# Thomas–Reiche–Kuhn sum rule

## Statement

**Premises.** $N$ electrons of mass $m$ and charge $-e$ move among nuclei clamped at a geometry $Q$. Their Hamiltonian is

$$H=\sum_{i=1}^{N}\frac{\mathbf p_i^2}{2m}+U(\mathbf r_1,\dots,\mathbf r_N;Q)+W. \tag{1}$$

The potential energy $U$ acts by multiplication and includes the repulsion between the electrons. The Hermitian term $W$ is at most linear in the momenta, with coefficients that depend on positions and spins; a spin–orbit coupling proportional to $\mathbf L\cdot\mathbf S$ is of this kind. For a real unit vector $\mathbf u$, put $X=\sum_i\mathbf u\cdot\mathbf r_i$. The initial state $|a\rangle$ is a normalised bound eigenstate of $H$ for which $X|a\rangle$ has finite norm and finite mean energy.

**Definition.** The oscillator strength of the transition from $|a\rangle$ to an eigenstate $|n\rangle$, for polarisation along $\mathbf u$, is

$$f_u(a\to n)=\frac{2m}{\hbar^2}\,(E_n-E_a)\,\bigl|\langle n|X|a\rangle\bigr|^2 . \tag{2}$$

It is positive for an upward transition and negative for a downward one. For continuum states normalised to a delta function in energy, the same expression, summed over the states of equal energy, defines a density $df_u/dE$.

**Sum rule.** Under these premises

$$\sum_{n\ \mathrm{bound}}f_u(a\to n)+\int_{\mathrm{continuum}}\frac{df_u}{dE}\,dE=N . \tag{3}$$

Equation (3) holds for each direction $\mathbf u$, at each geometry $Q$, and for excited initial states as well as for the ground state.

Between degenerate levels, $f(a\to n)$ without a subscript denotes Eq. (2) summed over the states of the final level and averaged over the states of the initial level and over three Cartesian directions. These averages also add up to $N$. With degeneracies $g_a$ and $g_n$, Eq. (2) gives

$$g_a\,f(a\to n)=-g_n\,f(n\to a). \tag{4}$$

**Smallest model.** One electron in an isotropic harmonic well of frequency $\omega$, with spin–orbit coupling $\zeta\,\mathbf L\cdot\mathbf S$, models an s–p resonance doublet of the kind of the sodium 3s–3p D lines. Let D$_1$ denote the line $s_{1/2}\to p_{1/2}$ and D$_2$ the line $s_{1/2}\to p_{3/2}$. For a given polarisation and initial spin, three states carry the whole sum. With $\eta=\zeta/\hbar\omega$,

$$f(\mathrm D_1)=\frac{1-\eta}{3},\qquad f(\mathrm D_2)=\frac{2+\eta}{3},\qquad f(\mathrm D_1)+f(\mathrm D_2)=1 . \tag{5}$$

## Proof of the sum rule

The potential $U$ commutes with $X$. The canonical commutation relations then give

$$[H,X]=-\frac{i\hbar}{m}\sum_i\mathbf u\cdot\mathbf p_i+[W,X].$$

Because $W$ is at most linear in the momenta, $[W,X]$ contains no momentum and commutes with $X$. Each electron contributes $[\mathbf u\cdot\mathbf r_i,\mathbf u\cdot\mathbf p_i]=i\hbar$ to the second commutator, so that

$$[X,[H,X]]=\frac{N\hbar^2}{m}. \tag{6}$$

Written out, the left side is $2XHX-X^2H-HX^2$. Since $H|a\rangle=E_a|a\rangle$, its expectation value is $2\langle a|X(H-E_a)X|a\rangle$. Inserting the complete set of eigenstates of $H$ gives

$$2\sum_n(E_n-E_a)\,\bigl|\langle n|X|a\rangle\bigr|^2=\frac{N\hbar^2}{m},$$

where the sum includes the integral over the continuum. Multiplication by $m/\hbar^2$ yields Eq. (3). The operator $X$ is symmetric in the electrons, so the states that enter are antisymmetric like $|a\rangle$.

No spatial symmetry was used, and the right side of Eq. (6) contains neither $\mathbf u$ nor $Q$. When a molecule is deformed, the strength that one electronic transition gains is therefore lost by the others. The average of the sum over any normalised distribution of nuclear geometries is again $N$.

## Integrated absorption

Let light of photon energy $E$ and field amplitude $\mathcal E$, polarised along $\mathbf u$, act on the ground state $|0\rangle$. In the electric-dipole approximation, Fermi's golden rule gives the rate $(2\pi/\hbar)(e\mathcal E/2)^2|\langle n|X|0\rangle|^2\,\delta(E-E_n+E_0)$ for each final state. Division by the photon flux $\varepsilon_0c\,\mathcal E^2/2E$, in SI units, gives the cross-section

$$\sigma_u(E)=K\sum_n f_u(0\to n)\,\delta(E-E_n+E_0),\qquad K=\frac{\pi e^2\hbar}{2\varepsilon_0mc}. \tag{7}$$

A line of strength $f$ has the area $Kf$, and the whole electronic spectrum, photoionisation included, has the area $NK$. The constant is $K$ = 1.098 × 10⁻¹⁶ eV cm².

## How small a model can be

The trace of a commutator of finite matrices is zero, whereas the trace of $N\hbar^2/m$ times the unit matrix is positive. No model with finitely many states can therefore satisfy Eq. (6) as a matrix identity. A finite set of eigenstates can still carry the whole sum for one initial state. It does so when $X|a\rangle$ lies in its span, since all other matrix elements in Eq. (2) then vanish.

The smallest case is a single line. Take one spinless electron in a central potential $V(r)$, with a nondegenerate, spherically symmetric ground state $\psi_0$. The product rule gives

$$(H-E_0)\,z\psi_0=-\frac{\hbar^2}{m}\,\frac{\partial\psi_0}{\partial z}.$$

The function $z\psi_0$ has p symmetry. A single p level at excitation energy $\hbar\omega$ carries the whole strength if $z\psi_0$ is an eigenfunction with that energy. Otherwise $z\psi_0$ has components at other energies, and these take a positive share. The single-line condition is thus

$$-\frac{\hbar^2}{m}\,\frac{d\psi_0}{dr}=\hbar\omega\,r\,\psi_0 ,$$

with the solution $\psi_0\propto\exp(-r^2/2b^2)$, where $b^2=\hbar/m\omega$. Substitution into the Schrödinger equation gives $V-E_0=\tfrac12m\omega^2r^2-\tfrac32\hbar\omega$. Requiring one s–p line to exhaust the ground-state sum forces the potential to be harmonic.

## The doublet model in closed form

### Hamiltonian and levels

Add spin and a spin–orbit term with a constant coefficient:

$$H=\frac{\mathbf p^2}{2m}+\frac12m\omega^2r^2+\zeta\,\mathbf L\cdot\mathbf S,\qquad 0\le\zeta<\hbar\omega . \tag{8}$$

Here $\mathbf L$ and $\mathbf S$ are measured in units of $\hbar$. Equation (8) has the form of Eq. (1) with $N=1$. The spin–orbit term does not act on the radial coordinate, so the radial functions are those of the oscillator. With $n_r$ radial nodes, orbital quantum number $l$ and total angular momentum $j$, the energies are

$$E=\hbar\omega\left(2n_r+l+\tfrac32\right)+\frac{\zeta}{2}\left[j(j+1)-l(l+1)-\tfrac34\right]. \tag{9}$$

The condition $\zeta<\hbar\omega$ keeps the lowest s level as the ground level. This level stands for 3s, and the lowest p level stands for 3p. The model has no core electrons.

### Three states

Take $\mathbf u$ along $z$ and start from $|1\rangle=|s,\uparrow\rangle$. Multiplying the Gaussian by $z$ produces the lowest p orbital with $m_l=0$. The ground-state mean of $z^2$ is $b^2/2$, so

$$z\,|1\rangle=\frac{b}{\sqrt2}\,|2\rangle,\qquad |2\rangle=|p,m_l=0,\uparrow\rangle .$$

The operator $\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12(L_+S_-+L_-S_+)$ conserves $m_j$ and couples $|2\rangle$ to one further state, $|3\rangle=|p,m_l=1,\downarrow\rangle$. With Condon–Shortley phases and energies counted from the ground level, $H$ and the projection of $z$ on these three states are

$$H_3=\hbar\omega\begin{pmatrix}0&0&0\\0&1&\eta/\sqrt2\\0&\eta/\sqrt2&1-\eta/2\end{pmatrix},\qquad z_3=\frac{b}{\sqrt2}\begin{pmatrix}0&1&0\\1&0&0\\0&0&0\end{pmatrix}. \tag{10}$$

The excited eigenstates of $H_3$ and their excitation energies are

$$|p_{1/2}\rangle=-\sqrt{\tfrac13}\,|2\rangle+\sqrt{\tfrac23}\,|3\rangle,\qquad \Delta E=\hbar\omega(1-\eta),$$

$$|p_{3/2}\rangle=\sqrt{\tfrac23}\,|2\rangle+\sqrt{\tfrac13}\,|3\rangle,\qquad \Delta E=\hbar\omega\left(1+\tfrac{\eta}{2}\right).$$

The squared matrix elements of $z$ from the ground state are $b^2/6$ and $b^2/3$. Since $2mb^2/\hbar^2=2/\hbar\omega$, Eq. (2) gives $(1-\eta)/3$ and $(2+\eta)/3$, which proves Eq. (5).

The initial state with spin down gives the same strengths, through the states with $m_j=-\tfrac12$. The Hamiltonian is invariant under rotations, so the quantisation axis can be laid along any $\mathbf u$. Equation (5) therefore holds for each direction and for the level averages.

### Comparison with the double commutator

Multiplying out the matrices of Eq. (10) gives

$$[z_3,[H_3,z_3]]=\frac{\hbar^2}{m}\begin{pmatrix}1&0&0\\0&-1&-\eta/(2\sqrt2)\\0&-\eta/(2\sqrt2)&0\end{pmatrix}. \tag{11}$$

The first diagonal element agrees with Eq. (6) for every $\eta$, because $z|1\rangle$ lies within the three states. The other two do not, because the projection has removed the parts of $z|2\rangle$ and $z|3\rangle$ that belong to the next oscillator shell. The trace is zero, as it must be for finite matrices.

### Numbers

Take the assumed parameters $\hbar\omega$ = 2.0 eV and $\zeta$ = 1.5 meV. All numbers that follow from them are the model's and are not data for sodium. They give $\eta$ = 7.50 × 10⁻⁴, an oscillator length $b$ = 1.952 Å and a doublet splitting $3\zeta/2$ = 2.25 meV.

| Quantity | D$_1$ | D$_2$ | Sum |
|---|---|---|---|
| Excitation energy (eV) | 1.99850 | 2.00075 | |
| Vacuum wavelength (nm) | 620.39 | 619.69 | |
| Squared matrix element of $z$ (Å²) | 0.6350 | 1.270 | 1.905 |
| Oscillator strength | 0.33308 | 0.66692 | 1.00000 |
| Area $Kf$ (eV cm²) | 3.656 × 10⁻¹⁷ | 7.320 × 10⁻¹⁷ | 1.098 × 10⁻¹⁶ |

The squared matrix elements stand in the ratio 2 : 1, while the strengths stand in the ratio $(2+\eta)/(1-\eta)$ = 2.00225. Spin–orbit coupling moves the strength $\eta/3$ from D$_1$ to D$_2$ and leaves the total unchanged.

## Downward transitions

Now start from one of the two p levels. A p orbital multiplied by a coordinate is a polynomial of second degree times the Gaussian. It therefore lies in the span of the ground level $s$ and of the second excited shell, which consists of a level $s'$ with one radial node and a level $d$. The sum again has finitely many terms.

With $\rho=r/b$, the radial functions multiplied by $r$ are, up to normalisation, $e^{-\rho^2/2}$ times

$$\rho\ \ (s),\qquad \rho^2\ \ (p),\qquad \rho\left(\rho^2-\tfrac32\right)\ \ (s'),\qquad \rho^3\ \ (d).$$

Gaussian integration gives the squared radial matrix elements of $r$ between the normalised functions:

$$\mathcal R_{ps}^2=\tfrac32b^2,\qquad \mathcal R_{ps'}^2=b^2,\qquad \mathcal R_{pd}^2=\tfrac52b^2 .$$

By the Wigner–Eckart theorem, the level strength for $l'=l\pm1$ is

$$f(lj\to l'j')=\frac{2m}{3\hbar^2}\,\Delta E\;C\,\mathcal R^2,\qquad C=l_>\,(2j'+1)\begin{Bmatrix}l&j&\tfrac12\\ j'&l'&1\end{Bmatrix}^2 , \tag{12}$$

where $l_>$ is the larger of $l$ and $l'$, and the braces denote a 6j symbol. The energy differences $\Delta E$, final minus initial, follow from Eq. (9).

| Transition | $\Delta E/\hbar\omega$ | $C$ | $f$ | Value |
|---|---|---|---|---|
| $p_{1/2}\to s_{1/2}$ | $-(1-\eta)$ | $1/3$ | $-\tfrac13(1-\eta)$ | -0.33308 |
| $p_{1/2}\to s'_{1/2}$ | $1+\eta$ | $1/3$ | $\tfrac29(1+\eta)$ | 0.22239 |
| $p_{1/2}\to d_{3/2}$ | $1-\eta/2$ | $2/3$ | $\tfrac{10}{9}(1-\eta/2)$ | 1.11069 |
| $p_{3/2}\to s_{1/2}$ | $-(1+\eta/2)$ | $1/3$ | $-\tfrac13(1+\eta/2)$ | -0.33346 |
| $p_{3/2}\to s'_{1/2}$ | $1-\eta/2$ | $1/3$ | $\tfrac29(1-\eta/2)$ | 0.22214 |
| $p_{3/2}\to d_{3/2}$ | $1-2\eta$ | $1/15$ | $\tfrac19(1-2\eta)$ | 0.11094 |
| $p_{3/2}\to d_{5/2}$ | $1+\eta/2$ | $3/5$ | $1+\eta/2$ | 1.00038 |

The sums for the two initial levels are

$$p_{1/2}:\quad\left(-\tfrac13+\tfrac29+\tfrac{10}9\right)+\eta\left(\tfrac13+\tfrac29-\tfrac59\right)=1,$$

$$p_{3/2}:\quad\left(-\tfrac13+\tfrac29+\tfrac19+1\right)+\eta\left(-\tfrac16-\tfrac19-\tfrac29+\tfrac12\right)=1 .$$

For $\eta<\tfrac12$, as with the assumed parameters, each p level has a single downward transition, to $s_{1/2}$. The upward strengths then add up to more than one, and the negative strength of the emission line removes the excess. The two entries for the transitions to $s_{1/2}$ equal $-f(\mathrm D_1)$ and $-\tfrac12f(\mathrm D_2)$, in agreement with Eq. (4) for the degeneracies 2, 2 and 4 of $s_{1/2}$, $p_{1/2}$ and $p_{3/2}$.

## One line and a continuum

The harmonic well cannot be ionised. To display the integral in Eq. (3), take one spinless electron on a line, in a well of finite depth:

$$V(x)=-6\epsilon\,\operatorname{sech}^2\xi,\qquad \xi=\frac{x}{x_0},\qquad \epsilon=\frac{\hbar^2}{2mx_0^2}.$$

Define $A=d/d\xi+2\tanh\xi$ and $B=d/d\xi+\tanh\xi$. Direct multiplication gives

$$\frac H\epsilon=A^\dagger A-4,\qquad AA^\dagger=B^\dagger B+3,\qquad BB^\dagger=-\frac{d^2}{d\xi^2}+1 .$$

The last operator has plane waves as its eigenfunctions. The eigenfunctions of $B^\dagger B$ are therefore the solution of $B\varphi=0$ and the images of the plane waves under $B^\dagger$:

$$\varphi_1=\frac{\operatorname{sech}\xi}{\sqrt2},\qquad \varphi_k=\frac{(\tanh\xi-ik)\,e^{ik\xi}}{\sqrt{2\pi(1+k^2)}} .$$

The $\varphi_k$ are normalised to $\delta(k-k')$, with $k$ real. These functions are eigenfunctions of $AA^\dagger-4$ with the eigenvalues $\lambda_1=-1$ and $\lambda_k=k^2$.

In the same way, the eigenfunctions of $H$ are the solution of $A\psi_0=0$ and the images of the $\varphi_\nu$ under $A^\dagger$:

$$\psi_0=\frac{\sqrt3}{2}\operatorname{sech}^2\xi,\quad E_0=-4\epsilon;\qquad \psi_\nu=\frac{A^\dagger\varphi_\nu}{\sqrt{\lambda_\nu+4}},\quad E_\nu=\lambda_\nu\epsilon .$$

The absorption spectrum consists of one line at $3\epsilon$ and a continuum that starts at $4\epsilon$. From $A\psi_0=0$ it follows that $A(\xi\psi_0)=\psi_0$. Hence $\langle\psi_\nu|\xi|\psi_0\rangle=\langle\varphi_\nu|\psi_0\rangle/\sqrt{\lambda_\nu+4}$, and Eq. (2) becomes

$$f_x(0\to\nu)=(\lambda_\nu+4)\,\bigl|\langle\psi_\nu|\xi|\psi_0\rangle\bigr|^2=\bigl|\langle\varphi_\nu|\psi_0\rangle\bigr|^2 . \tag{13}$$

In this model the sum rule is Parseval's identity for the normalised function $\psi_0$ in the basis $\varphi_\nu$.

For the line, $\int\operatorname{sech}^3\xi\,d\xi=\pi/2$, with the integral taken over the whole axis. For the continuum, $\int\operatorname{sech}^2\xi\;e^{-ik\xi}\,d\xi=\pi k/\sinh(\pi k/2)$, and integration by parts shows that an extra factor $\tanh\xi$ multiplies this result by $-ik/2$. Adding the contributions of $k$ and $-k$ gives

$$f_x(0\to1)=\frac{3\pi^2}{32},\qquad \frac{df_x}{dk}=\frac{3\pi\,k^4}{16\,(1+k^2)\sinh^2(\pi k/2)}\quad(k>0). \tag{14}$$

The line has the strength 0.92528. Numerical integration of the density over $k>0$ gives 0.07472, which is the remainder $1-3\pi^2/32$ required by Eq. (3). Neither share depends on $x_0$. Placing the line at the assumed energy $\hbar\omega$ of the doublet model fixes $x_0$ = 2.39 Å and puts the ionisation threshold at 2.67 eV.

## The models and the general statement

Each model has $N=1$, and the terms of Eq. (3) divide as follows.

| Initial level | Downward | Upward, bound | Continuum | Total |
|---|---|---|---|---|
| Doublet model, $s_{1/2}$ | 0 | 1.00000 | 0 | 1.00000 |
| Doublet model, $p_{1/2}$ | -0.33308 | 1.33308 | 0 | 1.00000 |
| Doublet model, $p_{3/2}$ | -0.33346 | 1.33346 | 0 | 1.00000 |
| Finite well, ground state | 0 | 0.92528 | 0.07472 | 1.00000 |

Leaving out the downward terms makes the second and third totals too large. Leaving out the continuum makes the fourth too small.

Compared with the line alone, which stays at 0.92528, the strength of the finite well summed over line and continuum up to an excitation energy $E$ rises to the full value $N=1$. The plot follows from Eq. (14) with $E=(k^2+4)\epsilon$ and starts at the line, which is held at $\hbar\omega$ = 2.0 eV. The two curves part at the threshold of 2.67 eV, and the continuum supplies most of the missing 0.07472 within a few electronvolts above it.

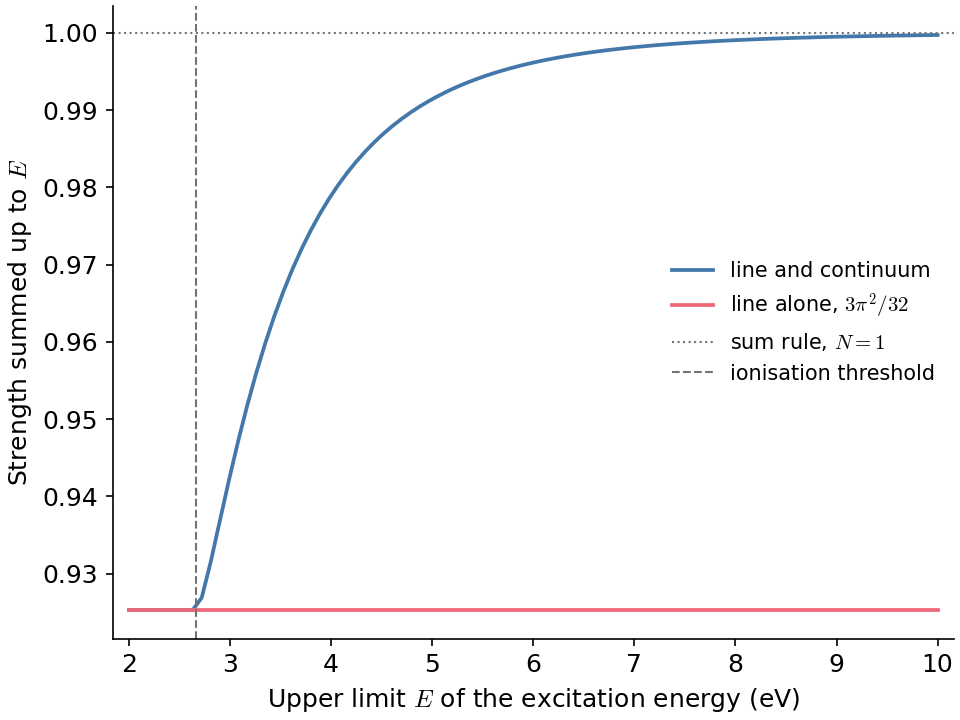

To pass from one electron to $N$, take independent electrons with a common one-electron Hamiltonian of the form (1), in a Slater determinant of its eigenfunctions. The operator $X$ changes one orbital at a time, so the strengths are the one-electron strengths. Each occupied orbital has the sum 1 over all final orbitals, occupied or empty. The Pauli principle forbids the transitions between two occupied orbitals, but these cancel in pairs, because Eq. (2) changes sign when its two states are exchanged. The allowed transitions therefore add up to $N$.

Apply this to the sodium configuration $1s^2\,2s^2\,2p^6\,3s$, with $N=11$. Assume a common central potential in which 2p lies below 3s, and set $W=0$. The dipole operator connects the 3s orbital to p orbitals, of which 2p is filled. The allowed valence transitions then have the total strength

$$\sum_{n\ge3}f(3s\to np)+\int\frac{df}{dE}\,dE=1+\bigl|f(3s\to2p)\bigr| . \tag{15}$$

The ten core electrons carry $10-|f(3s\to2p)|$, so the atom has the total 11. The doublet model has no filled p shell, no continuum and no ground-state strength in its higher p levels, and for it Eq. (15) reduces to $f(\mathrm D_1)+f(\mathrm D_2)=1$.